SILICON NITRIDE STOICHIOMETRY FROM REFRACTIVE INDEX

Statement

Let x = N/Si be the ratio of nitrogen atoms to silicon atoms in an amorphous silicon nitride film deposited by thermal CVD. Let n be the refractive index of the film, n_Si that of amorphous silicon and n_N that of amorphous Si₃N₄. If n is the mean of n_Si and n_N weighted by the densities of Si–Si and Si–N bonds, then

x = (4/3) (n_Si − n) / (n + n_Si − 2n_N),  for n_N ≤ n ≤ n_Si.

The ratio x falls from 4/3 at n = n_N to 0 at n = n_Si. A film with x < 4/3 is called silicon-rich. The density of the film does not enter.

Premises and conventions

1. The film consists of silicon and nitrogen atoms. It contains no hydrogen and no other element.

2. Each silicon atom forms four bonds and each nitrogen atom forms three. There are no dangling bonds. Bonds cut by the outer surfaces of the film are left out of the count.

3. There are no N–N bonds. Each bond is therefore either Si–Si or Si–N.

4. With b_SS and b_SN as the numbers of Si–Si and Si–N bonds per unit volume, the index obeys

n = (b_SS n_Si + b_SN n_N) / (b_SS + b_SN).

5. The three indices are real parts of the refractive index, taken at the same vacuum wavelength and temperature, with n_Si > n_N. The composition is uniform over the volume that the optical measurement samples.

Premise 4 is the optical model. Premises 1 to 3 turn its bond densities into a function of composition.

Proof

Step 1: count the bond ends. Let c_Si and c_N be the numbers of silicon and nitrogen atoms per unit volume, so that x = c_N/c_Si. Each nitrogen atom supplies three bond ends, and by premise 3 each of them belongs to a different Si–N bond. Each Si–N bond has one nitrogen end. Hence

b_SN = 3c_N = 3x c_Si.

Each silicon atom supplies four bond ends. A Si–Si bond uses two of them and a Si–N bond uses one. Hence

4c_Si = 2b_SS + b_SN.

Inserting the first relation into the second gives

b_SS = (4 − 3x) c_Si / 2.

A bond density cannot be negative, so 0 ≤ x ≤ 4/3. At x = 0 all bonds are Si–Si. At x = 4/3 all bonds are Si–N, and the composition is Si₃N₄. The premises thus assign the indices n_Si and n_N to the correct end points.

Step 2: form the bond fraction. The total bond density is

b_SS + b_SN = (4 − 3x) c_Si / 2 + 3x c_Si = (4 + 3x) c_Si / 2.

The fraction of bonds that are Si–N is therefore

f = b_SN / (b_SS + b_SN) = 6x / (4 + 3x).

The factor c_Si has cancelled, which is why the film density does not enter.

Step 3: express the index through composition. Premise 4 reads n = (1 − f) n_Si + f n_N. With f from step 2,

n = [(4 − 3x) n_Si + 6x n_N] / (4 + 3x).

Step 4: show that one index belongs to one composition. Differentiation of the bond fraction gives

df/dx = [6(4 + 3x) − 18x] / (4 + 3x)² = 24 / (4 + 3x)².

Since n = n_Si − f (n_Si − n_N), it follows that

dn/dx = −24 (n_Si − n_N) / (4 + 3x)² < 0.

The index falls strictly and continuously from n_Si at x = 0 to n_N at x = 4/3. Each index in the closed interval from n_N to n_Si therefore belongs to exactly one composition in the allowed range.

Step 5: solve for x. Multiplying the result of step 3 by 4 + 3x gives

4n + 3x n = 4n_Si − 3x n_Si + 6x n_N.

Collecting the terms in x on the left gives

3x (n + n_Si − 2n_N) = 4 (n_Si − n).

Call the bracket on the left D. It can be written as

D = n + n_Si − 2n_N = (n − n_N) + (n_Si − n_N).

The first term is not negative and the second is positive. Hence D > 0, and division by 3D is allowed:

x = (4/3) (n_Si − n) / (n + n_Si − 2n_N).

This is the stated result. At n = n_Si the numerator vanishes and x = 0. At n = n_N both the numerator and D equal n_Si − n_N, apart from the prefactor, and x = 4/3.

Consequence 1: the arrangement of the atoms drops out

Let w_k be the fraction of silicon atoms that have k nitrogen neighbours, with k from 0 to 4. Counting Si–N bonds from the silicon side gives

Σ k w_k = b_SN / c_Si = 3x.

The index depends on the distribution w_k through this mean alone, because the mean fixes x and x fixes f.

Two arrangements illustrate the point. In random bonding, each silicon bond end meets nitrogen with probability p = 3x/4, independently of the others. Then w_k is the binomial distribution for four trials, whose mean is 4p = 3x. In complete separation into amorphous silicon and Si₃N₄, with interface bonds left out, w_4 = 3x/4 and w_0 = 1 − 3x/4. The mean is again 3x. Under premise 4 the two arrangements have the same index at the same x, so the index gives the composition without distinguishing between them.

Consequence 2: excess silicon

Binding all nitrogen as Si₃N₄ requires 3/4 of a silicon atom per nitrogen atom. The fraction of silicon atoms in excess of this requirement is

s = 1 − 3x/4 = 1 − (n_Si − n)/D = 2 (n − n_N)/D.

This is a stoichiometric balance. By consequence 1 it does not imply that the excess silicon forms separate regions.

Consequence 3: bond weights and atom weights give different compositions

Suppose the two end-point indices were weighted by silicon atoms instead of bonds. The weight of Si₃N₄ would be 3x/4 and that of amorphous silicon 1 − 3x/4. The resulting linear relation would give

x_atom = (4/3) (n_Si − n) / (n_Si − n_N).

For n < n_Si, division of the bond-weighted result by this expression yields

x / x_atom = (n_Si − n_N) / D.

For n_N < n < n_Si this ratio is less than 1, because D exceeds n_Si − n_N by n − n_N. It tends to 1/2 as n approaches n_Si, where D approaches 2(n_Si − n_N).

The factor of two comes from bond sharing. In amorphous silicon there are two bonds per silicon atom, since each bond is shared by two silicon atoms. In Si₃N₄ there are four bonds per silicon atom, since each bond has one silicon end. The bond average therefore gives a silicon atom in the nitride twice the weight of one in amorphous silicon.

Consequence 4: uniformity across a wafer

The numerator of the result can be rewritten with n_Si − n = 2(n_Si − n_N) − D. This gives the equivalent form

x = (8/3) (n_Si − n_N)/D − 4/3,

in which n appears once, inside D. Let the index be n₁ at one site on the wafer and n₂ at another, with D₁ and D₂ the corresponding values of D. Subtracting the two compositions and using D₂ − D₁ = n₂ − n₁ gives

x₁ − x₂ = −(8/3) (n_Si − n_N) (n₁ − n₂) / (D₁D₂).

The site with the higher index has the lower nitrogen content. No expansion in the index difference has been made.

The composition also records the ratio of incorporation rates. Let r_N and r_Si be the numbers of nitrogen and silicon atoms built into the film per unit area and time. If both are constant during growth and no atoms leave or enter the film afterwards, then x = r_N/r_Si. The index map then becomes a map of r_N/r_Si. This ratio refers to atoms incorporated in the film, and the derivation does not equate it with the ratio of the precursor flows at the reactor inlet.

Consequence 5: sensitivity to the three indices

Differentiating the equivalent form with respect to n, and the stated result with respect to n_Si and n_N, gives

∂x/∂n = −(8/3) (n_Si − n_N)/D²,

∂x/∂n_Si = (8/3) (n − n_N)/D²,

∂x/∂n_N = (8/3) (n_Si − n)/D².

The three derivatives add to zero. To first order, an equal small shift of all three indices leaves x unchanged. The stated result shows more: if each index is replaced by g times itself plus a constant, with the same g > 0 and the same constant for all three, the constant cancels in the numerator and in D, and g cancels in their quotient. A common offset or common scale error thus has no effect on x, whatever its size.

An error in n alone does have an effect. Since D grows from n_Si − n_N at the nitride end to 2(n_Si − n_N) at the silicon end, the magnitude of ∂x/∂n falls by a factor of 4 between them. A given small index error causes the larger composition error at the nitride end.

Numerical illustration: a strongly silicon-rich film

Consider a model nitride film with index n = 2.6. The end-point indices at the measurement wavelength are assumed to be n_Si = 3.4 for amorphous silicon and n_N = 2.0 for amorphous Si₃N₄. The film index lies between them, as the result requires. The two differences needed are

n_Si − n = 0.800,

D = n + n_Si − 2n_N = 2.

The composition follows as

x = (4/3) × 0.800 / 2 = 0.533.

This is less than half the stoichiometric ratio of 4/3. The nitrogen content is x/(1 + x), or 34.8 atomic percent. Each silicon atom has on average 3x = 1.60 nitrogen neighbours, and the fraction of bonds that are Si–N is f = 0.571. The excess silicon fraction is s = 0.600.

Inserting the bond fraction into the mean of premise 4 recovers the starting index:

(1 − f) n_Si + f n_N = 2.60.

Weighting by silicon atoms would have given x_atom = 0.762 for the same three indices, which is larger than the bond-weighted value, in agreement with consequence 3.

The bond-weighted curve sags below the straight atom-weighted line everywhere between the two end points, where they meet. Both curves give the ratio N/Si inferred from the film index n, with n_Si = 3.4 and n_N = 2.0 held fixed. The vertical line marks the model film at n = 2.6.

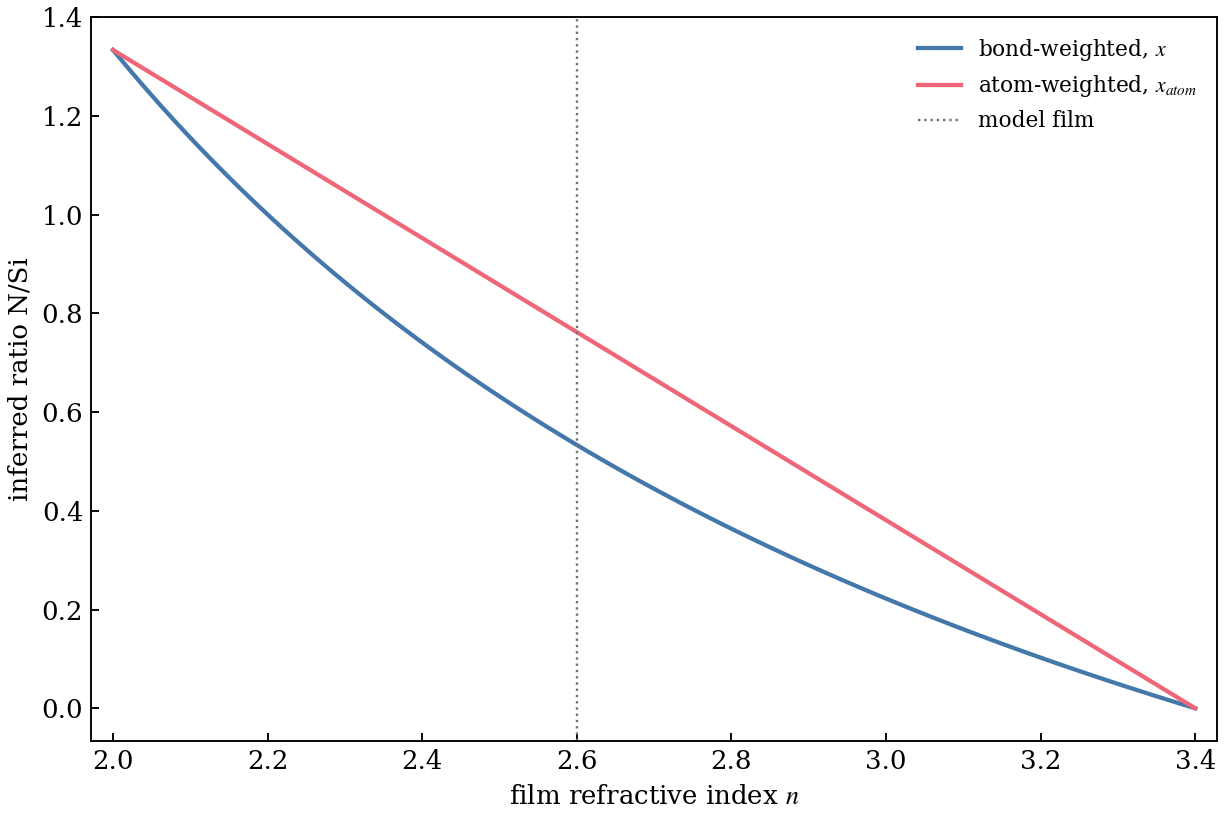

Let the film index be known to within ±0.02, with the two assumed end-point indices held fixed. Because x falls strictly with n, the limits of the index interval give the limits of the composition interval in reverse order. The result is

0.515 ≤ x ≤ 0.552.

This interval covers the uncertainty of the film index alone. The effect of the assumed end points follows from the sensitivities, ∂x/∂n_Si = 0.400 and ∂x/∂n_N = 0.533. Both are positive, so raising either assumed index by a small amount raises the inferred nitrogen content. For this model film the bond-weighted index therefore gives N/Si = 0.533.